\section*{Optimum BCl$_3$ share for etching an oxide semiconductor}

\subsection*{Premises and conventions}

An oxide is etched in a BCl$_3$/Cl$_2$ plasma by two neutral reactants: chlorine atoms (subscript c) and one boron-bearing species (subscript b). A flux is a number of particles per unit area and time. The etch rate $R$ is the number of oxide formula units removed per unit area and time. With $n$ formula units per unit volume, the surface recedes at the velocity $V=R/n$. The model consists of five premises.

\begin{description}
\item[P1, supply.] A flat surface receives the total reactant flux $J$. The boron-bearing species makes up the part $fJ$ and chlorine atoms the part $(1-f)J$. The boron share $f$, with $0\le f\le1$, is varied at fixed $J$. It is a share of the flux at the surface, and is distinct from the BCl$_3$ fraction $x$ of the feed gas.
\item[P2, stoichiometry.] One net reaction removes the oxide. Per formula unit it consumes $a>0$ chlorine atoms and $b>0$ boron-bearing particles. Chlorine that arrives bound to boron is not counted in $a$.
\item[P3, independent adsorption.] Each reactant has its own family of sites, of constant areal density, with occupied fractions $\theta_{\mathrm c}$ and $\theta_{\mathrm b}$. An arriving particle sticks with probability $s_{\mathrm c}(1-\theta_{\mathrm c})$ or $s_{\mathrm b}(1-\theta_{\mathrm b})$, respectively. The sticking coefficients $s_{\mathrm c}$ and $s_{\mathrm b}$ are positive and independent of $f$. Adsorbed particles leave through the etching reaction and by no other route, and no film is deposited.
\item[P4, removal.] Ions of flux $J_{\mathrm i}$ drive the reaction at the rate $R=K\theta_{\mathrm c}\theta_{\mathrm b}$. The removal capacity $K=YJ_{\mathrm i}$ is independent of $f$, and $Y$ is the number of formula units removed per ion from a fully covered surface.
\item[P5, steady state.] Both coverages are constant in time.
\end{description}

Two supply capacities are defined by
\begin{equation}\label{eq:cap}
C=\frac{s_{\mathrm c}J}{a},\qquad B=\frac{s_{\mathrm b}J}{b}.
\end{equation}
Each is the etch rate that one reactant could sustain if it made up the whole flux and met empty sites.

\subsection*{Results}

\paragraph{Result 1: the supply limit.} Under P1--P5, in the limit $K\to\infty$, the rate is
\begin{equation}\label{eq:tent}
R_\infty(f)=\min\left\{\frac{s_{\mathrm c}(1-f)J}{a},\ \frac{s_{\mathrm b}fJ}{b}\right\}.
\end{equation}
It has a single maximum, at the boron share
\begin{equation}\label{eq:f0}
f_0=\frac{b\,s_{\mathrm c}}{b\,s_{\mathrm c}+a\,s_{\mathrm b}},
\end{equation}
and the height of this maximum is
\begin{equation}\label{eq:Rmax}
R_{\max}=\frac{J\,s_{\mathrm b}s_{\mathrm c}}{b\,s_{\mathrm c}+a\,s_{\mathrm b}}.
\end{equation}
At finite $K$ the rate lies below $R_{\max}$ for every $f$.

\paragraph{Result 2: finite removal capacity.} Under P1--P5 with finite $K$, the largest rate $R_*$ is the unique positive root of
\begin{equation}\label{eq:Rstar}
R_*\left(\frac1B+\frac1C+\frac1K\right)+\frac{2R_*^{3/2}}{\sqrt{BCK}}=1,
\end{equation}
and it is reached at the share $f_*$ given by
\begin{equation}\label{eq:fstar}
\frac{f_*}{1-f_*}=\sqrt{\frac{C-R_*}{B-R_*}}.
\end{equation}
For $K\to\infty$ these tend to $R_{\max}$ and $f_0$. For $K\to0$ the optimum share tends to
\begin{equation}\label{eq:f1}
f_1=\frac{\sqrt{b\,s_{\mathrm c}}}{\sqrt{b\,s_{\mathrm c}}+\sqrt{a\,s_{\mathrm b}}},
\end{equation}
and at every finite $K$ it lies between $f_0$ and $f_1$.

\paragraph{Result 3: the feed gas.} Let P1 be replaced by the following premise.

\begin{description}
\item[P6, linear source.] The fluxes of the two reactants depend on the BCl$_3$ mole fraction $x$ of the feed as
\begin{equation}\label{eq:source}
J_{\mathrm b}=px,\qquad J_{\mathrm c}=q(1-x)+rx,
\end{equation}
with constants $p>0$ and $q>r\ge0$. Here $q$ is the chlorine-atom flux from pure Cl$_2$, while $p$ and $r$ are the boron-bearing and chlorine-atom fluxes from pure BCl$_3$. The quantities $s_{\mathrm c}$, $s_{\mathrm b}$ and $K$ do not depend on $x$.
\end{description}

Under P2--P6, in the limit $K\to\infty$, the rate peaks at the feed fraction
\begin{equation}\label{eq:x0}
x_0=\frac{b\,s_{\mathrm c}\,q}{a\,s_{\mathrm b}\,p+b\,s_{\mathrm c}(q-r)},
\end{equation}
provided that $b\,s_{\mathrm c}r\le a\,s_{\mathrm b}p$, and the boron share of the flux there is $f_0$. If this condition fails, the rate is largest in pure BCl$_3$.

\subsection*{The steady-state rate}

By P1 and P3, chlorine is adsorbed at the rate $s_{\mathrm c}(1-f)J(1-\theta_{\mathrm c})$ per unit area, and by P2 it is consumed at the rate $aR$. By P5 the two are equal. The same argument applies to the boron-bearing species, so that
\begin{equation}\label{eq:balance}
s_{\mathrm c}(1-f)J(1-\theta_{\mathrm c})=aR,\qquad
s_{\mathrm b}fJ(1-\theta_{\mathrm b})=bR.
\end{equation}
At $f=0$ the second balance gives $R=0$, and at $f=1$ the first does. For $0<f<1$ introduce the two supply rates
\begin{equation}\label{eq:supply}
R_{\mathrm c}=C(1-f),\qquad R_{\mathrm b}=Bf,
\end{equation}
and call the smaller of them $m$. Solving \eqref{eq:balance} for the coverages gives
\begin{equation}\label{eq:theta}
\theta_{\mathrm c}=1-\frac{R}{R_{\mathrm c}},\qquad
\theta_{\mathrm b}=1-\frac{R}{R_{\mathrm b}}.
\end{equation}
A coverage lies between 0 and 1, hence $0\le R\le m$. This bound has been obtained without P4, and so it holds for any removal law.

Inserting \eqref{eq:theta} into P4 shows that $R$ is a zero of the function
\begin{equation}\label{eq:g}
g(\rho)=K\left(1-\frac{\rho}{R_{\mathrm c}}\right)\left(1-\frac{\rho}{R_{\mathrm b}}\right)-\rho .
\end{equation}
On the interval $0\le\rho\le m$ both brackets are non-negative and decreasing, so $g$ decreases strictly. Since $g(0)=K>0$ and $g(m)=-m<0$, there is one zero in the interval, and it satisfies $0<R<m$. The steady state therefore exists and is unique.

Dividing $g(R)=0$ by $K$ and expanding the product gives the quadratic equation
\begin{equation}\label{eq:quad}
\frac{R^2}{R_{\mathrm c}R_{\mathrm b}}-SR+1=0,\qquad
S=\frac1{R_{\mathrm c}}+\frac1{R_{\mathrm b}}+\frac1K .
\end{equation}
The product of its two roots is $R_{\mathrm c}R_{\mathrm b}\ge m^2$, so the root below $m$ is the smaller one. With the square root moved to the denominator it reads
\begin{equation}\label{eq:rate}
R(f)=\frac{2}{S+\sqrt{S^2-4/(R_{\mathrm c}R_{\mathrm b})}} .
\end{equation}

\subsection*{Proof of Result 1}

For $K\to\infty$ the term $1/K$ drops out of $S$, and the expression under the root in \eqref{eq:rate} becomes $(1/R_{\mathrm c}-1/R_{\mathrm b})^2$. The sum of two numbers plus the modulus of their difference is twice the larger number. Therefore
\begin{equation}\label{eq:limit}
R_\infty=\frac{2}{\dfrac1{R_{\mathrm c}}+\dfrac1{R_{\mathrm b}}+\left|\dfrac1{R_{\mathrm c}}-\dfrac1{R_{\mathrm b}}\right|}
=\min\{R_{\mathrm c},R_{\mathrm b}\}=m,
\end{equation}
which is \eqref{eq:tent}.

As $f$ goes from 0 to 1, $R_{\mathrm b}$ rises linearly from zero and $R_{\mathrm c}$ falls linearly to zero. The two lines cross once, where $Bf=C(1-f)$. To the left of the crossing the minimum is $R_{\mathrm b}$, which rises; to the right it is $R_{\mathrm c}$, which falls. The crossing is thus the single maximum of $R_\infty$, and its position and height are
\begin{equation}\label{eq:cross}
f_0=\frac{C}{B+C},\qquad R_{\max}=Bf_0=\frac{BC}{B+C}.
\end{equation}
From \eqref{eq:cap}, $B+C=J(b\,s_{\mathrm c}+a\,s_{\mathrm b})/(ab)$ and $BC=J^2s_{\mathrm b}s_{\mathrm c}/(ab)$. Substituting these turns \eqref{eq:cross} into \eqref{eq:f0} and \eqref{eq:Rmax}. At finite $K$ the chain $R<m\le R_{\max}$ gives the last assertion of Result 1.

The approach to the limit can be bounded for all shares at once. By \eqref{eq:theta}, each coverage is at least $1-R/m$. P4 then gives $R\ge K(1-R/m)^2$, and with $R<R_{\max}$ it follows that
\begin{equation}\label{eq:uniform}
0<1-\frac{R(f)}{R_\infty(f)}<\sqrt{\kappa},\qquad \kappa=\frac{R_{\max}}{K},
\end{equation}
for $0<f<1$. The supply limit is accordingly the regime $\kappa\ll1$.

\subsection*{Consequences of Result 1}

Equation \eqref{eq:Rmax} can be written as
\begin{equation}\label{eq:cost}
\frac{J}{R_{\max}}=\frac{a}{s_{\mathrm c}}+\frac{b}{s_{\mathrm b}} .
\end{equation}
On empty sites, $a/s_{\mathrm c}$ chlorine atoms and $b/s_{\mathrm b}$ boron-bearing particles must arrive, on average, to remove one formula unit. The share $f_0$ is the boron part of this sum. It does not depend on $J$, and it depends on the sticking coefficients through their ratio: lowering the sticking coefficient of one reactant raises the share that this reactant needs. Logarithmic differentiation of \eqref{eq:cost} gives
\begin{equation}\label{eq:sens}
\frac{\partial\ln R_{\max}}{\partial\ln s_{\mathrm b}}=f_0,\qquad
\frac{\partial\ln R_{\max}}{\partial\ln s_{\mathrm c}}=1-f_0,
\end{equation}
so the peak rate responds more strongly to the sticking coefficient of the reactant with the larger optimum share.

Away from the optimum, the surplus reactant is rejected by its own filled sites. For $f<f_0$, equations \eqref{eq:theta} and \eqref{eq:limit} give $\theta_{\mathrm b}\to0$ and $\theta_{\mathrm c}\to1-R_{\mathrm b}/R_{\mathrm c}>0$. For $f>f_0$ the roles are exchanged. At $f=f_0$ both coverages tend to zero, and both reactants stick with their full coefficients.

Dividing \eqref{eq:tent} by $R_{\max}=Bf_0=C(1-f_0)$ gives the shape of the peak,
\begin{equation}\label{eq:shape}
\frac{R_\infty(f)}{R_{\max}}=\min\left\{\frac{f}{f_0},\ \frac{1-f}{1-f_0}\right\}.
\end{equation}
For a tolerance $0<\varepsilon<1$, the rate is at least $(1-\varepsilon)R_{\max}$ when both entries are at least $1-\varepsilon$, that is, for
\begin{equation}\label{eq:window}
f_0-\varepsilon f_0\le f\le f_0+\varepsilon(1-f_0).
\end{equation}
This window has the width $\varepsilon$, whatever the stoichiometry and the sticking coefficients. If $f_0<1/2$, its larger part lies on the boron-rich side.

\subsection*{Proof of Result 2}

The largest rate is found by determining which trial rates $\rho$ can be reached at some share. By Result 1 it suffices to take $0<\rho<R_{\max}$. Define
\begin{equation}\label{eq:uvw}
u=\frac{\rho}{C},\qquad v=\frac{\rho}{B},\qquad w=\frac{\rho}{K}.
\end{equation}
By \eqref{eq:cross}, $u+v=\rho/R_{\max}<1$.

\paragraph{Step 1: the condition at a given share.} Because $g$ decreases strictly and vanishes at $R<m$, the inequality $R(f)\ge\rho$ is equivalent to the pair of conditions $\rho<m$ and $g(\rho)\ge0$. The first of these is $v<f<1-u$. The second, divided by $K$, is
\begin{equation}\label{eq:P}
P(f)\equiv\left(1-\frac{u}{1-f}\right)\left(1-\frac{v}{f}\right)\ge w .
\end{equation}
The two brackets cannot both be negative, since that would need $1-u<f<v$, in conflict with $u+v<1$. Hence $P(f)\ge w>0$ makes both brackets positive and implies the first condition. Inequality \eqref{eq:P} by itself is therefore equivalent to $R(f)\ge\rho$.

\paragraph{Step 2: the best share.} Multiplying out the brackets and using $1/[f(1-f)]=1/f+1/(1-f)$ gives
\begin{equation}\label{eq:Pexp}
P(f)=1-\frac{\alpha^2}{1-f}-\frac{\beta^2}{f},\qquad
\alpha=\sqrt{u(1-v)},\quad \beta=\sqrt{v(1-u)}.
\end{equation}
The identity $\alpha^2f+\beta^2(1-f)=(\alpha+\beta)^2f(1-f)+[\alpha f-\beta(1-f)]^2$, divided by $f(1-f)$, turns this into
\begin{equation}\label{eq:Psq}
P(f)=1-(\alpha+\beta)^2-\frac{[\alpha f-\beta(1-f)]^2}{f(1-f)} .
\end{equation}
The last fraction is non-negative and vanishes at one share, where
\begin{equation}\label{eq:odds}
\frac{f}{1-f}=\frac{\beta}{\alpha}=\sqrt{\frac{v(1-u)}{u(1-v)}}=\sqrt{\frac{C-\rho}{B-\rho}} .
\end{equation}
There $P$ takes its largest value,
\begin{equation}\label{eq:Pmax}
P_{\max}=1-u-v+2uv-2\alpha\beta=\left[\sqrt{(1-u)(1-v)}-\sqrt{uv}\right]^2 .
\end{equation}
The square bracket is positive, because $(1-u)(1-v)-uv=1-u-v>0$.

\paragraph{Step 3: the largest rate.} The rate $\rho$ can be reached precisely when $P_{\max}\ge w$, that is, when $\sqrt{(1-u)(1-v)}\ge\sqrt{uv}+\sqrt{w}$. Both sides are positive and may be squared. The term $uv$ cancels, which leaves
\begin{equation}\label{eq:reach}
u+v+w+2\sqrt{uvw}\le1 .
\end{equation}
By \eqref{eq:uvw}, the left side increases strictly with $\rho$. It is zero at $\rho=0$ and exceeds 1 at $\rho=R_{\max}$, where $u+v=1$. It therefore equals 1 at one value $\rho=R_*$, which is the largest rate that can be reached, and this equality is \eqref{eq:Rstar}. At $\rho=R_*$ one has $P_{\max}=w$, so \eqref{eq:P} is met at the single share \eqref{eq:odds}. This proves \eqref{eq:fstar}.

\paragraph{Step 4: the two limits.} By \eqref{eq:cross}, $1/B+1/C=1/R_{\max}$ and $R_{\max}^2/(BC)=f_0(1-f_0)$. With $z=R_*/R_{\max}$, equation \eqref{eq:Rstar} becomes
\begin{equation}\label{eq:z}
1-z=\kappa z+2\sqrt{\kappa f_0(1-f_0)}\;z^{3/2}.
\end{equation}
Since $z<1$, the relative shortfall of the peak rate obeys
\begin{equation}\label{eq:short}
0<1-z<\kappa+2\sqrt{\kappa f_0(1-f_0)} .
\end{equation}
Thus $R_*\to R_{\max}$ as $K\to\infty$, and by \eqref{eq:z} the ratio $(1-z)/\sqrt{\kappa}$ tends to $2\sqrt{f_0(1-f_0)}$. In this limit $C-R_*\to C^2/(B+C)$ and $B-R_*\to B^2/(B+C)$. The right side of \eqref{eq:fstar} then tends to $C/B$, and so $f_*\to f_0$.

For $K\to0$, equation \eqref{eq:Rstar} requires $R_*<K$, hence $R_*\to0$. The right side of \eqref{eq:fstar} tends to $\sqrt{C/B}=\sqrt{b\,s_{\mathrm c}/(a\,s_{\mathrm b})}$, which gives \eqref{eq:f1}.

Between the limits, the left side of \eqref{eq:reach} falls with increasing $K$ at fixed $\rho$, so $R_*$ rises with $K$. Moreover,
\begin{equation}\label{eq:mono}
\frac{\mathrm d}{\mathrm d\rho}\,\frac{C-\rho}{B-\rho}=\frac{C-B}{(B-\rho)^2}
\end{equation}
does not change sign. The optimum share therefore moves monotonically from $f_1$ to $f_0$ as $K$ grows, which completes the proof. Because $\sqrt{C/B}$ lies between $C/B$ and 1, a finite removal capacity shifts the optimum from $f_0$ towards $1/2$. For $B=C$ the optimum is $1/2$ at every $K$.

\subsection*{Proof of Result 3}

The derivation of \eqref{eq:limit} holds at each feed composition separately, with the supply rates
\begin{equation}\label{eq:feed}
R_{\mathrm b}=\frac{s_{\mathrm b}\,px}{b},\qquad
R_{\mathrm c}=\frac{s_{\mathrm c}\,[q-(q-r)x]}{a}.
\end{equation}
The first rises from zero with $x$, and the second falls because $q>r$. They are equal when $a\,s_{\mathrm b}px=b\,s_{\mathrm c}[q-(q-r)x]$, and the solution of this linear equation is \eqref{eq:x0}. The requirement $x_0\le1$ reads $b\,s_{\mathrm c}q\le a\,s_{\mathrm b}p+b\,s_{\mathrm c}(q-r)$, which reduces to $b\,s_{\mathrm c}r\le a\,s_{\mathrm b}p$. When it is met, the smaller supply rate rises up to $x_0$ and falls beyond it, so $x_0$ is the maximum. Equality of the supply rates means $J_{\mathrm b}/J_{\mathrm c}=b\,s_{\mathrm c}/(a\,s_{\mathrm b})$, and hence $J_{\mathrm b}/(J_{\mathrm b}+J_{\mathrm c})=f_0$. When the requirement is not met, $R_{\mathrm b}<R_{\mathrm c}$ over the whole range of $x$, and the rate rises up to $x=1$.

A special case of P6 keeps the total flux fixed. Suppose that the number of feed molecules is fixed and that each splits with the same constant probability into two fragments, as $\mathrm{BCl_3\to BCl_2+Cl}$ or $\mathrm{Cl_2\to2\,Cl}$. Suppose also that all fragments have the same chance of reaching the surface and that undissociated molecules do not react. Then $p=r=q/2$, and \eqref{eq:source} gives
\begin{equation}\label{eq:half}
J=J_{\mathrm b}+J_{\mathrm c}=q,\qquad f=\frac{x}{2}.
\end{equation}
P1 now holds as well, on the range $f\le1/2$. The optimum feed fraction is $x_0=2f_0$ in the supply limit and $x_*=2f_*$ at finite $K$, provided that these values do not exceed 1.

\subsection*{Numerical illustration: aluminium-gallium oxide}

Take a model oxide $\mathrm{M_2O_3}$, where M stands for $\mathrm{Al}_y\mathrm{Ga}_{1-y}$, in a BCl$_3$/Cl$_2$ plasma with the source \eqref{eq:half}. The boron-bearing species is BCl$_2$. Assume that both metals leave as trichlorides and that oxygen leaves as BOCl. For these assumed products the boron and oxygen balances require $b=3$, and the chlorine balance, $a+2b=6+b$, requires $a=3$. The net reaction is
\begin{equation}\label{eq:reaction}
\mathrm{M_2O_3+3\,BCl_2+3\,Cl\longrightarrow2\,MCl_3+3\,BOCl},
\end{equation}
and its coefficients do not depend on the aluminium fraction $y$.

The following parameters are assumed, and all numbers derived from them are those of the model. The sticking coefficients are $s_{\mathrm c}=0.1$ and $s_{\mathrm b}=0.4$, the reactant flux is $J=1000$~nm$^{-2}$\,s$^{-1}$, and the density of formula units is $n=20$~nm$^{-3}$. The ion flux is $J_{\mathrm i}=200$~nm$^{-2}$\,s$^{-1}$ and the yield is $Y=0.5$.

\paragraph{Supply limit.} Equation \eqref{eq:cap} gives $C=33.3$~nm$^{-2}$\,s$^{-1}$ and $B=133$~nm$^{-2}$\,s$^{-1}$. By \eqref{eq:f0} the optimum boron share of the flux is $f_0=0.200$, which corresponds to a BCl$_3$ feed fraction $x_0=0.400$. By \eqref{eq:Rmax} the peak rate is $R_{\max}=26.7$~nm$^{-2}$\,s$^{-1}$, an etch velocity of 1.33~nm/s. For a tolerance $\varepsilon=0.1$, the window \eqref{eq:window} extends from $x=0.360$ to $x=0.560$.

\paragraph{Finite ion flux.} The removal capacity is $K=100$~nm$^{-2}$\,s$^{-1}$, so $\kappa=0.267$. The root of \eqref{eq:Rstar} is $R_*=16.7$~nm$^{-2}$\,s$^{-1}$, an etch velocity of 0.837~nm/s. The shortfall $1-z=0.373$ lies below the bound 0.680 of \eqref{eq:short}. Equation \eqref{eq:fstar} gives $f_*=0.274$, between $f_0$ and $f_1=0.333$. The coverages \eqref{eq:theta} at this optimum are $\theta_{\mathrm c}=0.309$ and $\theta_{\mathrm b}=0.542$.

The table lists the etch velocities from \eqref{eq:tent} and \eqref{eq:rate} across the range of feed compositions.

\begin{center}
\begin{tabular}{cccc}
\hline
BCl$_3$ fraction $x$ & boron share $f$ & $R_\infty/n$ (nm/s) & $R/n$ (nm/s)\\
\hline
0.10 & 0.05 & 0.333 & 0.308\\
0.20 & 0.10 & 0.667 & 0.551\\
0.40 & 0.20 & 1.333 & 0.800\\
0.60 & 0.30 & 1.167 & 0.833\\
0.80 & 0.40 & 1.000 & 0.780\\
1.00 & 0.50 & 0.833 & 0.689\\
\hline
\end{tabular}
\end{center}

The model oxide thus etches fastest with 40.0\,\% BCl$_3$ in the feed in the supply limit, and with 54.8\,\% at the assumed ion flux. At that ion flux, keeping the feed at $x_0$ gives 0.800~nm/s, which is 4.4\,\% below the peak velocity of 0.837~nm/s.

How does the best feed composition depend on the ion flux? The plot shows the etch velocity against $x$ in the supply limit \eqref{eq:tent} and from \eqref{eq:rate} for the assumed $J_{\mathrm i}=200$~nm$^{-2}$\,s$^{-1}$, for ten times this flux and for a quarter of it, with all other parameters fixed at the values above. As the ion flux falls, the sharp peak at $x_0=0.400$ becomes lower and broader, and it moves to feeds richer in BCl$_3$, towards the limit $2f_1=0.667$.

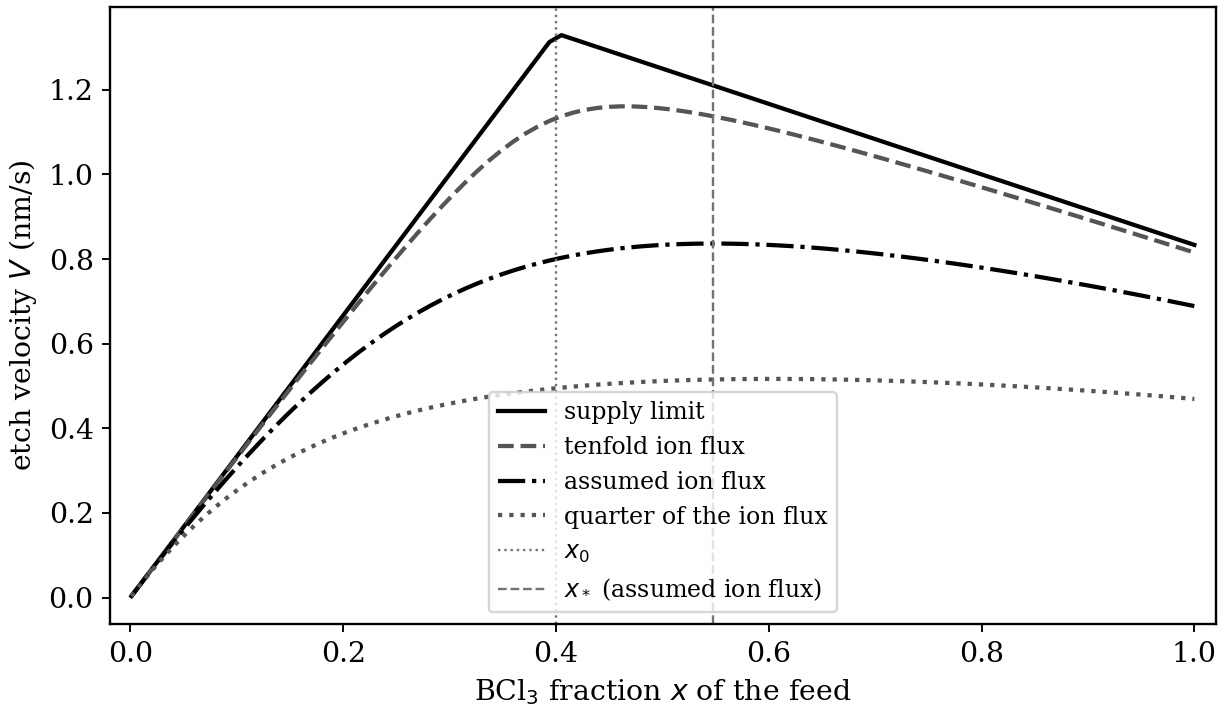

